# Late shutter, too much room

Model run for cadmium atoms landing on a CdTe surface. Each atom needs an empty site, and half of the remaining empty sites fill every 2.0 s. The true capacity is set to 2.40 atoms/nm², a round number chosen for the exercise.

The capacity $U$ is worked out from two pulses on fresh surfaces, one of length $t$ and one of $2t$. If they leave $u_1$ and $u_2$ atoms per nm², then

$$U=\frac{u_1^2}{2u_1-u_2}.$$

Today I let the shutter open late, by the same dead time $d$ in both pulses. Fewer atoms land, so I expected a capacity below 2.40. But compare the labels on the three coloured curves with the true value in the title: the error goes the other way.

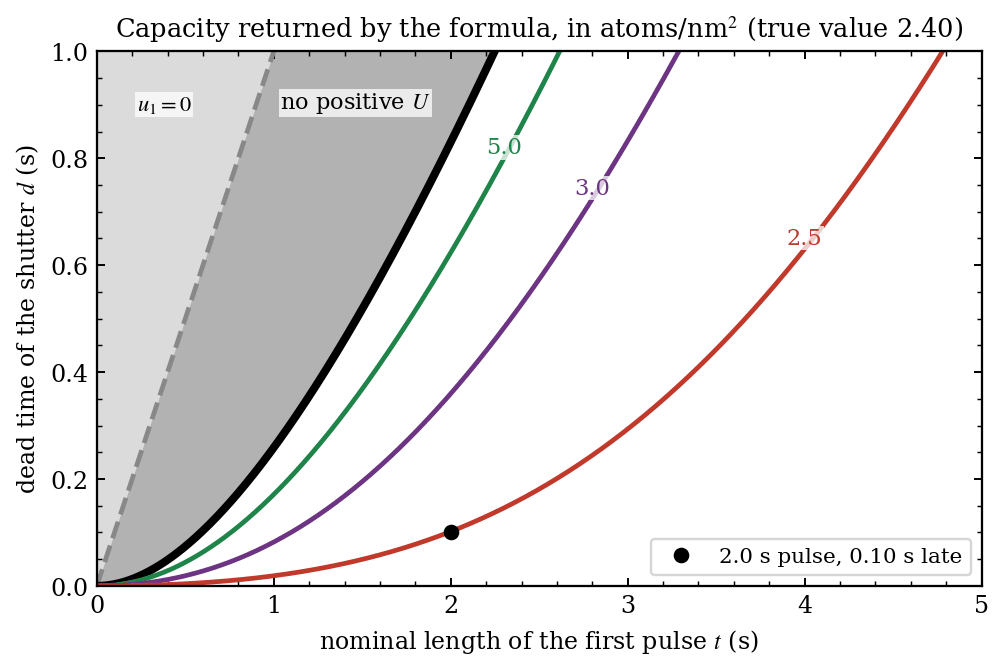

## Checking the black dot

My guess: the formula cares less about how many atoms are lost than about which reading loses more.

At the dot, the real exposures are 1.9 s and 3.9 s. The fractions of sites still empty are $0.5^{1.9/2}=0.518$ and $0.5^{3.9/2}=0.259$. So, in atoms/nm²:

| | on time | 0.10 s late |
|---|---|---|
| $u_1$ | 1.200 | 1.158 |
| $u_2$ | 1.800 | 1.779 |

Both readings drop, but the first drops twice as much. When the short pulse ends, the surface is emptier and still filling faster, so a missing tenth of a second costs more atoms there.

Now the formula:

$$U=\frac{1.158^2}{2(1.158)-1.779}=\frac{1.341}{0.537}$$

The quotient matches the label of the curve under the dot. Compared with the on-time values, 1.440 and 0.600, the top has shrunk by 7% and the bottom by more than 10%. That is why the result rises.

The bottom, $2u_1-u_2$, measures how much the filling slows down. A late start hides part of that slowing, and the formula takes a surface that hardly slows to be one with plenty of room left.

## Sliding left

Keep the dead time of the dot and shorten the pulse. The path crosses purple, then green, then the thick black line. Reading $t$ at that last crossing, I find that the shutter is still open for more than four fifths of the first pulse. Yet the formula has already broken down.

On the black line $u_2=2u_1$: the slowing has vanished from the readings and the bottom of the fraction is zero. The second exposure, $2t-d$, is more than twice the first, $t-d$, and this extra time exactly makes up for the sites that have filled.

For the next run: with the same shutter, lengthen both pulses. From the dot, that means moving right, away from the red curve and back towards 2.40.